Dear Hanna,

In a p-type semiconductor whose acceptors are partly compensated, the Fermi level tends to the acceptor level as $T\to0$. It does so for every compensation ratio strictly between 0 and 1, however small. Without compensation the limit is different: halfway between the valence band edge and the acceptor level. This letter derives both statements, finds the direction in which the Fermi level sets out on warming, shows why the two limits cannot be interchanged, and ends with numbers for your germanium crystal at 5 K.

## 1. Premises and conventions

Energies are electron energies, so "down" means towards the valence band. The band edges are $E_v$ and $E_c$. There are $N_a$ acceptors per volume with level $E_A=E_v+\varepsilon_a$ and $N_d$ donors per volume with level $E_D$, in the order
$$E_v<E_A<E_D<E_c .$$
The compensation ratio is minority over majority,
$$K=\frac{N_d}{N_a},\qquad 0<K<1 .$$

The premises are these.

1. The crystal is in thermal equilibrium and electrically neutral at each point.
2. All acceptors share one level and all donors share one level. The impurities do not interact, and each has two charge states without excited states.
3. Levels, band edges and degeneracies do not depend on temperature.
4. The bands are parabolic and the carriers in them obey Boltzmann statistics.

For a hole density-of-states mass $m_h$, premise 4 gives, with $\varepsilon$ the hole energy counted from the band edge,
$$p=\frac{1}{2\pi^2}\left(\frac{2m_h}{\hbar^2}\right)^{3/2}\int_0^\infty\sqrt{\varepsilon}\,e^{-(\varepsilon+E_F-E_v)/kT}\,d\varepsilon .$$
The integral over $\sqrt{\varepsilon}\,e^{-\varepsilon/kT}$ equals $\tfrac{\sqrt\pi}{2}(kT)^{3/2}$, hence
$$p=N_v\,e^{-(E_F-E_v)/kT},\qquad N_v=2\left(\frac{m_hkT}{2\pi\hbar^2}\right)^{3/2}. \tag{1}$$
In the same way $n=N_c\,e^{-(E_c-E_F)/kT}$, where $N_c$ contains the electron density-of-states mass $m_c$ in place of $m_h$.

## 2. Occupation of the levels

An acceptor is either neutral, with $M$ electrons, energy $E_0$ and degeneracy $g_0$, or negative, with $M+1$ electrons, energy $E_0+E_A$ and degeneracy $g_-$. In the grand canonical ensemble a state of energy $E$ with $M$ electrons has the weight $e^{-(E-ME_F)/kT}$. The ratio of the two populations is therefore
$$\frac{N_a^0}{N_a^-}=\frac{g_0\,e^{-(E_0-ME_F)/kT}}{g_-\,e^{-(E_0+E_A-(M+1)E_F)/kT}}=g\,e^{(E_A-E_F)/kT},\qquad g=\frac{g_0}{g_-}. \tag{2}$$
Since $N_a^0+N_a^-=N_a$,
$$N_a^-=\frac{N_a}{1+g\,e^{(E_A-E_F)/kT}} .$$

A neutral donor has one electron more than a positive one. The same weights then give $N_d^0/N_d^+=g_d\,e^{(E_F-E_D)/kT}$, with $g_d$ the degeneracy of the neutral state over that of the positive state, and
$$N_d^+=\frac{N_d}{1+g_d\,e^{(E_F-E_D)/kT}} .$$

## 3. The Fermi level tends to the acceptor level

Neutrality requires $Q(E_F)=0$ with
$$Q(E_F)=p+N_d^+-N_a^--n . \tag{3}$$
When $E_F$ rises, $p$ and $N_d^+$ fall while $N_a^-$ and $n$ grow. So $Q$ decreases strictly. It runs from $+\infty$ to $-\infty$ and has one zero. If $Q$ is negative at some trial energy, the Fermi level lies below that energy; if $Q$ is positive there, the Fermi level lies above it.

Choose any fixed $\delta$ with $0<\delta<\varepsilon_a$ and $\delta<E_D-E_A$, and test two energies.

**Trial energy $E_A+\delta$.** As $T\to0$ the exponential in $N_a^-$ vanishes, so $N_a^-\to N_a$. The trial energy lies below $E_D$, so $N_d^+\to N_d$. It also lies a fixed distance inside the gap, so $p\to0$ and $n\to0$. Hence
$$Q(E_A+\delta)\to N_d-N_a<0 ,$$
and at low enough temperature $E_F<E_A+\delta$.

**Trial energy $E_A-\delta$.** Now the exponential in $N_a^-$ diverges and $N_a^-\to0$. Again $N_d^+\to N_d$, $p\to0$ and $n\to0$. Hence
$$Q(E_A-\delta)\to N_d>0 ,$$
and at low enough temperature $E_F>E_A-\delta$.

Since $\delta$ can be chosen as small as we like,
$$\lim_{T\to0}E_F=E_A\qquad(0<K<1). \tag{4}$$

Each inequality uses one end of the range of $K$. The first needs $N_d<N_a$, the second $N_d>0$. With $N_d=0$ the second trial gives $Q\to0$, whose sign is not settled by this argument, and the proof stops. Section 6 treats that case separately.

The physical content is a count of electrons. Each donor hands its electron to an acceptor. At $T=0$ this leaves the acceptor level partly filled: a fraction $K$ of the acceptors is negative and a fraction $1-K$ is neutral. A partly filled level holds the Fermi level.

## 4. The term linear in temperature

To find how $E_F$ leaves $E_A$, write the neutrality condition as
$$N_a^-=N_d(1+\eta),\qquad \eta=\frac{p-n-N_d^0}{N_d} .$$
By (4) the Fermi level stays a finite distance from both band edges and from the donor level as $T\to0$, so $p$, $n$ and $N_d^0$ all vanish and $\eta\to0$. The ratio of neutral to negative acceptors is
$$\frac{N_a^0}{N_a^-}=\frac{N_a-N_d(1+\eta)}{N_d(1+\eta)}=\frac{1-K(1+\eta)}{K(1+\eta)}\;\longrightarrow\;\frac{1-K}{K} .$$
Insert this into (2) and take the logarithm:
$$\frac{E_F-E_A}{kT}\;\longrightarrow\;-\ln\frac{1-K}{gK} .$$
At low temperature, then,
$$\boxed{E_F\simeq E_v+\varepsilon_a-kT\ln\frac{1-K}{gK}} \tag{5}$$
where the sign $\simeq$ means that the difference of the two sides, divided by $kT$, tends to zero.

The logarithm is positive when $1-K>gK$. On warming from $T=0$ the Fermi level therefore starts linearly

- down, towards the valence band, if $K<1/(1+g)$;
- up, away from the valence band, if $K>1/(1+g)$.

**The n-type case.** If donors are the majority, the ratio is $K=N_a/N_d$. As $T\to0$ the positive donors number $KN_d$, by the same argument with electrons and holes exchanged. The donor ratio of section 2 becomes $(1-K)/K=g_d\,e^{(E_F-E_D)/kT}$, so that
$$E_F\simeq E_D+kT\ln\frac{1-K}{g_dK} .$$
Here the Fermi level starts linearly upward, towards the conduction band, if $K<1/(1+g_d)$. In both types a small $K$ sends it first towards the band of the majority carriers.

## 5. Finite temperature in closed form

For the rest of the letter I add a fifth premise: the conduction electrons and the neutral donors are left out of the balance, so $n=0$ and $N_d^+=N_d$. Section 7 evaluates both omitted terms for your crystal. Define
$$p_1=\frac{N_v}{g}\,e^{-\varepsilon_a/kT} . \tag{6}$$
From (1), $e^{(E_A-E_F)/kT}=(p/N_v)\,e^{\varepsilon_a/kT}$, and therefore
$$g\,e^{(E_A-E_F)/kT}=\frac{p}{p_1} . \tag{7}$$
The balance $p+N_d=N_a^-$ now reads
$$p+N_d=\frac{N_a\,p_1}{p_1+p} .$$
Multiply by $p_1+p$ and collect the terms:
$$p\,(N_d+p_1+p)=(N_a-N_d)\,p_1 . \tag{8}$$
The positive root of this quadratic equation is
$$p=\frac{2(N_a-N_d)\,p_1}{N_d+p_1+\sqrt{(N_d+p_1)^2+4(N_a-N_d)\,p_1}} . \tag{9}$$

Equation (8) also shows the size of the correction to (5). Solve it for
$$\frac{p}{p_1}=\frac{N_a-N_d}{N_d+p_1+p}=\frac{1-K}{K}\,\frac{1}{1+(p+p_1)/N_d}$$
and insert this into (7):
$$E_F=E_A-kT\ln\frac{1-K}{gK}+kT\ln\!\left(1+\frac{p+p_1}{N_d}\right). \tag{10}$$
The last term is positive. Since $p<p_1(1-K)/K$, we have $p+p_1<p_1/K$, and with $\ln(1+x)<x$,
$$0<kT\ln\!\left(1+\frac{p+p_1}{N_d}\right)<kT\,\frac{p_1}{KN_d} . \tag{11}$$
At fixed $K$ this bound vanishes as $T^{5/2}e^{-\varepsilon_a/kT}$.

**The direction at every temperature.** The threshold $1/(1+g)$ governs more than the initial slope. Put the trial energy $E_A$ into the balance:
$$Q(E_A)=N_v\,e^{-\varepsilon_a/kT}+N_d-\frac{N_a}{1+g} .$$
Because $Q$ decreases with $E_F$, the Fermi level lies above $E_A$ precisely when $Q(E_A)>0$.

- If $K\ge1/(1+g)$, then $Q(E_A)>0$ at every $T>0$, and the Fermi level stays above the acceptor level.
- If $K<1/(1+g)$, then $Q(E_A)$ is negative at low temperature. Its first term grows steadily with $T$ from zero without bound, so there is one temperature $T_\times$ at which the Fermi level crosses $E_A$:
$$N_v(T_\times)\,e^{-\varepsilon_a/kT_\times}=N_a\left(\frac{1}{1+g}-K\right).$$

In the second case the Fermi level dips below the acceptor level, turns, and comes back through it at $T_\times$.

## 6. Why the two limits do not commute

**First $K\to0$, then $T\to0$.** At fixed $T>0$ set $N_d=0$ in (8), which gives $p^2+p_1p=N_ap_1$. With $r=p_1/N_a$ the positive root is
$$p=\sqrt{N_ap_1}\left(\sqrt{1+\tfrac r4}-\tfrac{\sqrt r}{2}\right).$$
By (1), $E_F=E_v+kT\ln(N_v/p)$. Insert (6):
$$E_F=E_v+\frac{\varepsilon_a}{2}+\frac{kT}{2}\ln\frac{gN_v}{N_a}-kT\ln\!\left(\sqrt{1+\tfrac r4}-\tfrac{\sqrt r}{2}\right). \tag{12}$$
As $T\to0$, $r\to0$ and the last term vanishes. The term before it behaves as $T\ln T$, because $N_v\propto T^{3/2}$, and vanishes as well. So
$$\lim_{T\to0}\,\lim_{K\to0}E_F=E_v+\frac{\varepsilon_a}{2},\qquad \lim_{K\to0}\,\lim_{T\to0}E_F=E_v+\varepsilon_a . \tag{13}$$

**The scale that separates them.** Measure the compensation in units of
$$K_\times=\sqrt{p_1/N_a},\qquad K=\kappa K_\times ,$$
and the hole density as $p=q\sqrt{N_ap_1}$. Dividing (8) by $N_ap_1$ gives
$$q\,(\kappa+K_\times+q)=1-\kappa K_\times .$$
As $T\to0$ at fixed $\kappa$, $K_\times\to0$, and what remains is $q^2+\kappa q=1$, or
$$q=\frac{\sqrt{\kappa^2+4}-\kappa}{2} . \tag{14}$$
For $\kappa\to0$ this gives $q\to1$, the uncompensated density $\sqrt{N_ap_1}$. For $\kappa\to\infty$ it gives $\kappa q\to1$, hence $p\to p_1/K$, the compensated density at small $K$. Since $K_\times$ falls to zero with temperature, any fixed $K>0$ ends up far above it on cooling. Any fixed $T>0$ has a $K_\times>0$, and $K\to0$ ends up far below it.

**Limits in between.** Let the compensation shrink together with the temperature as $K=e^{-s\varepsilon_a/kT}$ with fixed $N_a$ and $0<s<\tfrac12$. The bound (11) is then
$$kT\,\frac{p_1}{K^2N_a}=kT\,\frac{N_v}{gN_a}\,e^{-(1-2s)\varepsilon_a/kT}\to0 ,$$
while
$$-kT\ln\frac{1-K}{gK}=-s\varepsilon_a+kT\ln g-kT\ln(1-K)\to-s\varepsilon_a .$$
The Fermi level tends to $E_A-s\varepsilon_a$. Every energy between the two values in (13) is thus the limit along some path to the corner $K=0$, $T=0$.

**What a freeze-out plot shows.** At fixed $K>0$, (8) gives at low temperature
$$\frac{p}{N_v}\simeq\frac{1-K}{gK}\,e^{-\varepsilon_a/kT},$$
whereas for $K=0$
$$\frac{p}{N_v}\simeq\frac{1}{\sqrt{gN_vN_a}}\,N_a\,e^{-\varepsilon_a/2kT}.$$
The exponential factor carries the full binding energy in the first case and half of it in the second. If you divide measured hole densities by $N_v$, or equivalently by $T^{3/2}$, and fit the compensated low-temperature branch within this model, the energy in the exponent is $\varepsilon_a$.

## 7. Your germanium crystal at 5 K

The crystal has $N_a=$ 2 × 10¹⁰ cm⁻³ and $N_d=$ 10¹⁰ cm⁻³. Acceptors are the majority, and $K=$ 0.50.

The model needs further parameters, all of them assumed: an acceptor binding energy $\varepsilon_a=$ 10 meV, a degeneracy ratio $g=$ 4, and a hole density-of-states mass of 0.3 electron masses. For the two omitted terms I also assume a donor level 10 meV below $E_c$, $g_d=$ 2, and an electron density-of-states mass of 0.5 electron masses. The band gap is the compiled value 0.66 eV at 300 K (Wing 2021), which the model uses unchanged at 5 K.

**Scales.** The thermal energy is $kT=$ 0.431 meV. Equation (1) gives $N_v=$ 8.87 × 10¹⁵ cm⁻³, and (6) gives $p_1=$ 1.85 × 10⁵ cm⁻³. The separating compensation is $K_\times=$ 0.00304, so $\kappa=K/K_\times=$ 165, and the crystal is on the compensated side.

**Fermi level.** With these values (5) gives
$$E_F-E_A=-kT\ln\frac{1-K}{gK},$$
which is 0.597 meV. The sign is positive because $K$ exceeds the threshold $1/(1+g)=$ 0.20. By section 5 the model Fermi level then lies above the acceptor level at every temperature above zero. Measured from the valence band edge it is at 10.60 meV. The bound (11) on the correction is 1.59 × 10⁻⁵ meV.

**Omitted terms.** With this Fermi level, $\log_{10}(N_d^0/N_d)=$ −644 and $\log_{10}(n/N_d)=$ −648, so the fifth premise changes none of the digits given here.

**Holes.** Equation (9) gives $p=$ 1.85 × 10⁵ cm⁻³.

**The same model without donors.** For $N_d=0$ and the same $N_a$, (12) puts the Fermi level at 8.10 meV above $E_v$, with a hole density of 6.07 × 10⁷ cm⁻³. The donors thus raise the Fermi level by 2.50 meV and divide the hole density by 329.

On further cooling the two cases separate more: the compensated model crystal goes to 10 meV above $E_v$, the donor-free one to 5.00 meV.

The Fermi level above the valence band edge, $E_F-E_v$, is plotted against temperature for several compensation ratios, from (1) and (9) with $N_a=$ 2 × 10¹⁰ cm⁻³, $\varepsilon_a=$ 10 meV, $g=$ 4 and a hole mass of 0.3 electron masses held fixed. On cooling, every curve with donors heads for the acceptor level, while the donor-free curve heads for half that height. The smaller $K$ is, the lower the temperature at which its curve parts from the donor-free one.

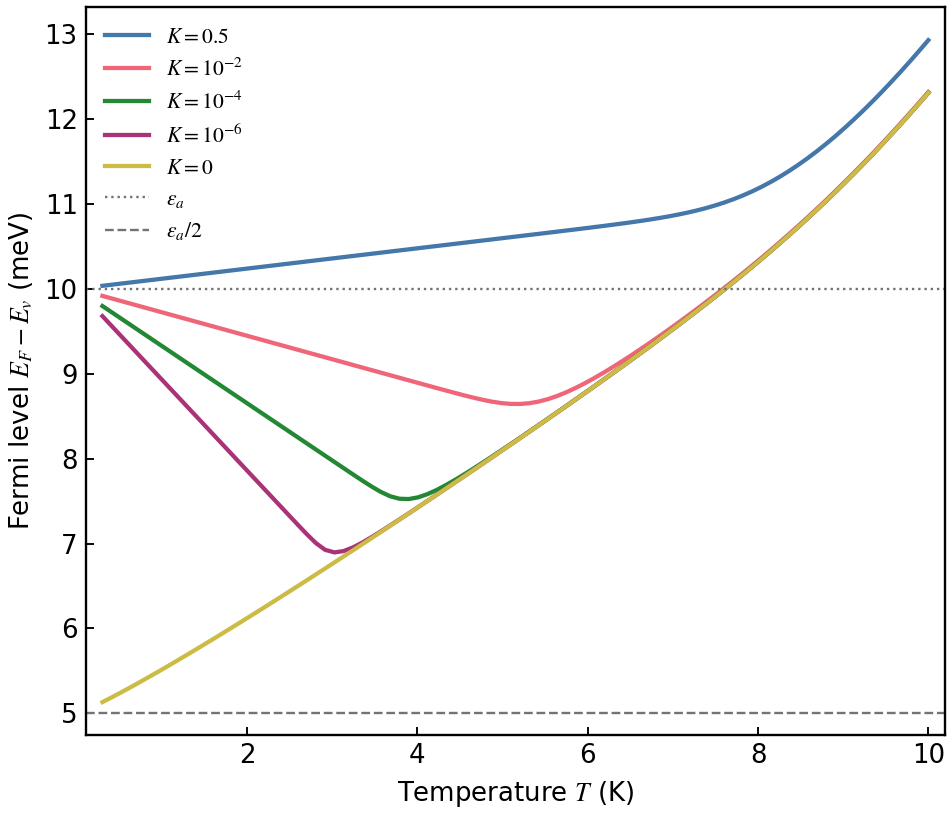

Yours,
Martin